**Student:** I have soot limits for a graphene growth gas at 1 kPa, and I want the thermodynamics behind them. The readings were made for this exercise and are rounded to whole ppm, meaning molecules of methane per million gas molecules. Each is the methane fraction at which graphite and the gas are in equilibrium.

| Temperature (K) | Methane at the soot limit (ppm) |
|---:|---:|
| 1200 | 163 |
| 1250 | 109 |
| 1300 | 81 |
| 1350 | 57 |
| 1400 | 44 |

Each fraction has an independent relative standard error of 0.03, rounding included. The pressure gauge has a relative standard error of 0.01, the same error in all five runs. Temperatures count as free of error.

**Lecturer:** Then let us fix the model. The gas is an ideal mixture of methane and hydrogen, and the solid is pure graphite with activity one. For

$$\mathrm{CH_4 = C + 2\,H_2}$$

and a standard pressure $p_0$ of 100 kPa, equilibrium means

$$K=\frac{p_{\mathrm{H_2}}^2}{p_{\mathrm{CH_4}}\,p_0}.$$

With methane mole fraction $y$ and total pressure $P$, the partial pressures are $yP$ and $(1-y)P$. Hence

$$\frac{(1-y)^2}{y}=k,\qquad k=\frac{K p_0}{P}.$$

**Student:** That gives equality. Why should graphite be stable above the limit and not below it?

**Lecturer:** Compare the reaction quotient with $K$. Methane decomposes to graphite when the quotient is smaller than $K$, so the condition is $(1-y)^2/y<k$. The left side has the derivative $1-1/y^2$, which is negative for $0<y<1$. More methane therefore lowers the quotient, and graphite is stable above the crossing.

**Student:** The crossing solves a quadratic, $y^2-(2+k)y+1=0$. Which root do I take?

**Lecturer:** The product of the roots is one, so one root lies below one and the other above. A mole fraction needs the smaller:

$$y_*=1+\frac{k}{2}-\sqrt{k+\frac{k^2}{4}}=\frac{1}{1+k/2+\sqrt{k+k^2/4}}.$$

The second form follows from the product of the roots. Its denominator divided by $k$ tends to one for large $k$, so $y_*$ tends to $1/k$.

## From fractions to constants

**Student:** My fractions are tiny. I'll use $k=1/y$ and forget the square.

**Lecturer:** Test that before you do it. Since $k=(1-y)^2/y$, your shortcut overestimates $k$ by the factor $1/(1-y)^2$. At your largest fraction the excess is 0.0326 %, less than a fiftieth of the reading error. The full formula costs nothing, though, so keep it:

$$\ln K=2\ln(1-y)-\ln y+\ln\frac{P}{p_0}.$$

**Student:** Here is what I get.

| Temperature (K) | $\ln K$ |
|---:|---:|
| 1200 | 4.116 |
| 1250 | 4.519 |
| 1300 | 4.816 |
| 1350 | 5.167 |
| 1400 | 5.426 |

**Lecturer:** Now the errors. Differentiating gives, to first order,

$$\delta\ln K=-\frac{1+y}{1-y}\,\delta\ln y+\delta\ln P.$$

The factor in front of $\delta\ln y$ grows with $y$. At your largest fraction it exceeds one by 0.0326 %, so we set it to one in the error estimate. Each $\ln K$ then has the independent standard error $s=$ 0.03, and all five share the gauge error.

## The fit

**Student:** Five constants, but how many parameters?

**Lecturer:** Two, if the standard reaction enthalpy $\Delta H$ and entropy $\Delta S$ are constant over the range. That is a premise. From $-RT\ln K=\Delta H-T\Delta S$,

$$\ln K=\frac{\Delta S}{R}-\frac{\Delta H}{R}\,x,\qquad x=\frac1T.$$

This is a straight line in $x$. Write $z_i=\ln K_i$, bars for means over the $n=5$ readings, and $S_{xx}=\sum_i(x_i-\bar x)^2$. Equal errors mean equal weights, and least squares gives the slope

$$b=\frac{\sum_i(x_i-\bar x)z_i}{S_{xx}},\qquad \Delta H=-Rb,\qquad \Delta S=R(\bar z-b\bar x).$$

**Student:** I find $\Delta H=$ 91.4 kJ/mol and $\Delta S=$ 111 J/(mol K). At 1300 K the line gives $K=$ 126. Why not take $K$ from the reading at that temperature?

**Lecturer:** You could, but it would carry the whole error of one reading. The line uses all five. At a reference temperature $T_r$, with $x_r=1/T_r$,

$$\ln K(T_r)=\bar z+b(x_r-\bar x).$$

Each estimate is a linear combination of the $z_i$, so variances follow by squaring the coefficients. The coefficients of $b$ are $(x_i-\bar x)/S_{xx}$, and their squares add up to $1/S_{xx}$. Those of $\bar z$ are $1/n$. The covariance of $b$ and $\bar z$ vanishes because $\sum_i(x_i-\bar x)=0$. Therefore

$$\sigma_H=\frac{Rs}{\sqrt{S_{xx}}},\qquad
\sigma_S=Rs\sqrt{\frac1n+\frac{\bar x^2}{S_{xx}}},$$

$$\sigma_{\ln K}=s\sqrt{\frac1n+\frac{(x_r-\bar x)^2}{S_{xx}}}.$$

**Student:** So the readings contribute 2.65 kJ/mol to the error of $\Delta H$ and 2.05 J/(mol K) to that of $\Delta S$. For $\ln K$ at 1300 K your last formula gives 0.0134. I don't believe it. If I combine the errors of $\Delta H/(RT_r)$ and $\Delta S/R$ in quadrature, I get 0.347.

**Lecturer:** Quadrature assumes independent errors, and these two are not independent. Both contain the slope. Their covariance is $R^2\bar x s^2/S_{xx}$, which gives the correlation coefficient

$$\rho=\frac{\bar x/\sqrt{S_{xx}}}{\sqrt{1/n+\bar x^2/S_{xx}}}.$$

Here $\rho=$ 0.9985. The variance of $\ln K$ contains the term $-2\,\mathrm{cov}(\Delta H,\Delta S)/(R^2T_r)$, which removes most of your quadrature sum. If you report $\Delta H$ and $\Delta S$, report $\rho$ too, because their two standard errors alone do not give the error of $K$.

**Student:** And how do I know that the line fits at all?

**Lecturer:** Divide each residual by $s$, square and add. Under our premises the expected sum is $n-2=3$, since two parameters were fitted. Yours is 1.75, below that expectation, so the scatter gives no reason to enlarge the stated error.

## One bad reading, one bad gauge

**Student:** Suppose I misread the hottest point by one ppm, on the high side. Surely one ppm can't matter.

**Lecturer:** What counts is the relative change. With the same factor set to one, a change in reading $j$ shifts the enthalpy by

$$\delta\Delta H=R\,\frac{x_j-\bar x}{S_{xx}}\,\delta\ln y_j.$$

The hottest point has $x_j<\bar x$, so a high reading lowers $\Delta H$. One ppm there lowers it by 1.21 kJ/mol.

**Student:** Then a gauge that is wrong in all five runs must be a disaster for the enthalpy.

**Lecturer:** Follow it through the formula. If the gauge reads high by the factor $1+g$, every $z_i$ rises by $\ln(1+g)$. A common shift drops out of $b$, because the $x_i-\bar x$ add up to zero. So $\Delta H$ stays put, and $\Delta S$ rises by $R\ln(1+g)$. To first order, the gauge error adds in quadrature to $\sigma_{\ln K}$ and, multiplied by $R$, to $\sigma_S$.

**Student:** With that included, my results are:

| Quantity | Value | Standard error |
|---|---:|---:|
| $\Delta H$ (kJ/mol) | 91.4 | 2.6 |
| $\Delta S$ (J/(mol K)) | 110.5 | 2.0 |
| $K$ at 1300 K | 126 | 2.1 |

**Lecturer:** Good. Now turn $K$ back into a soot limit at 1300 K and 1 kPa.

**Student:** I get $k=$ 1.26 × 10⁴ and $y_*=$ 79.5 ppm. For the error I use the full 0.0167 in $\ln K$?

**Lecturer:** Not if you set the pressure with the same gauge. You multiplied by its reading to get $K$, and you divide by the same reading to get $k$. The factor $1+g$ cancels. What remains is

$$\frac{\sigma_y}{y_*}=\frac{1-y_*}{1+y_*}\,\sigma_{\ln K},$$

with $\sigma_{\ln K}$ from the readings alone.

**Student:** Then the limit is 79.5 ppm with a standard error of 1.1 ppm.

## The film is not graphite

**Student:** But I grow graphene. Why should a limit for graphite concern me?

**Lecturer:** It gives you the carbon potential of the gas. Relative to graphite, that potential is $RT\ln a$ with

$$a=\frac{k\,y}{(1-y)^2}.$$

At the graphite limit $a=1$. Suppose the carbon in your film lies above graphite by a molar free energy $\delta\mu$. The film is stable against the gas when $RT\ln a>\delta\mu$. Its limit follows from the same quadratic with $k$ replaced by $k\,e^{-\delta\mu/(RT)}$.

**Student:** Give me a number.

**Lecturer:** Take an assumed $\delta\mu$ of 2 kJ/mol for a model film. At 1300 K its limit is 95.7 ppm.

**Student:** My feed is set to 90 ppm. That is above the graphite limit, so I'm safe.

**Lecturer:** For graphite, yes. For this model film, no. Your feed lies between the two limits, more than three standard errors from each, with $\delta\mu$ held fixed. In that gas graphite is stable, while the film lowers the free energy by reacting with hydrogen to methane.

At which temperatures does your feed of 90 ppm lie between the two limits? The plot shows both limits from the fitted line against temperature, together with your graphite readings, at a pressure of 1 kPa and with $\delta\mu$ held at 2 kJ/mol. The feed meets the graphite limit at 1281 K and the film limit at 1309 K, and between these temperatures graphite is stable against the gas while the model film is not.

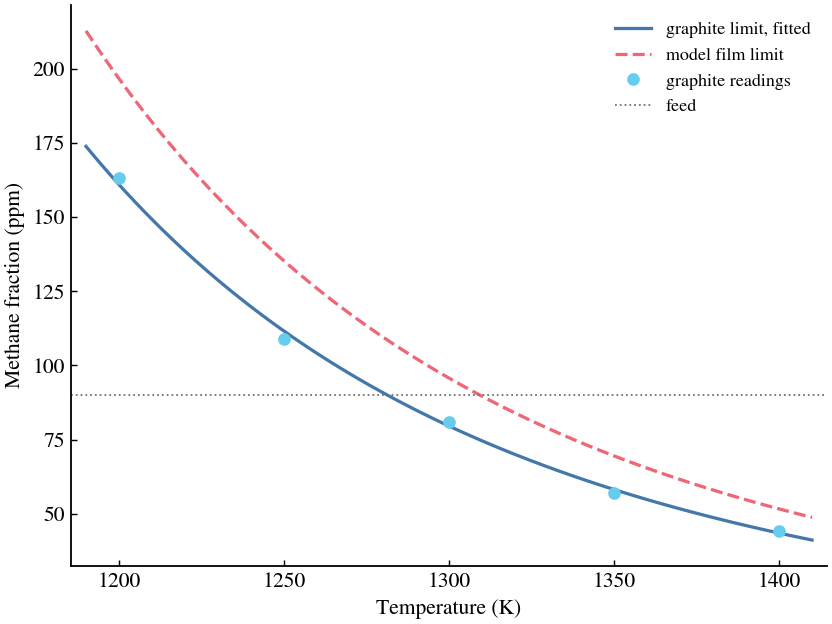

**Student:** Could I have found $\delta\mu$ from soot limits measured on the film itself?

**Lecturer:** Not from those alone. They would yield an apparent constant with

$$\ln K_{\mathrm{app}}=\frac{\Delta S}{R}-\frac{\Delta H+\delta\mu}{RT}.$$

If $\delta\mu$ does not depend on temperature, the line stays straight and its slope gives the sum $\Delta H+\delta\mu$. The entropy is unchanged. Any split of the sum fits those data equally well.

**Student:** Would both series do, one on graphite and one on the film?

**Lecturer:** Yes, and the difference of the two apparent enthalpies is $\delta\mu$. If the series have independent reading errors, the variances of the two enthalpies add. With the same temperatures and the same reading error in both, the standard error of $\delta\mu$ is $\sqrt2\,\sigma_H$, or 3.75 kJ/mol. That exceeds the 2 kJ/mol we assumed.

**Student:** Then the slopes won't resolve it. What if I compare the limits at one temperature instead?

**Lecturer:** Take the two fitted lines at 1300 K, and let both series share the same gauge error, which then cancels in the difference of the lines. This difference in $\ln K$ is $\delta\mu/(RT_r)$, so the standard error of $\delta\mu$ becomes $\sqrt2\,RT_r\,\sigma_{\ln K}$, which is 0.205 kJ/mol. The same readings now resolve the assumed offset, because you ask them for a height inside their range and not for a slope.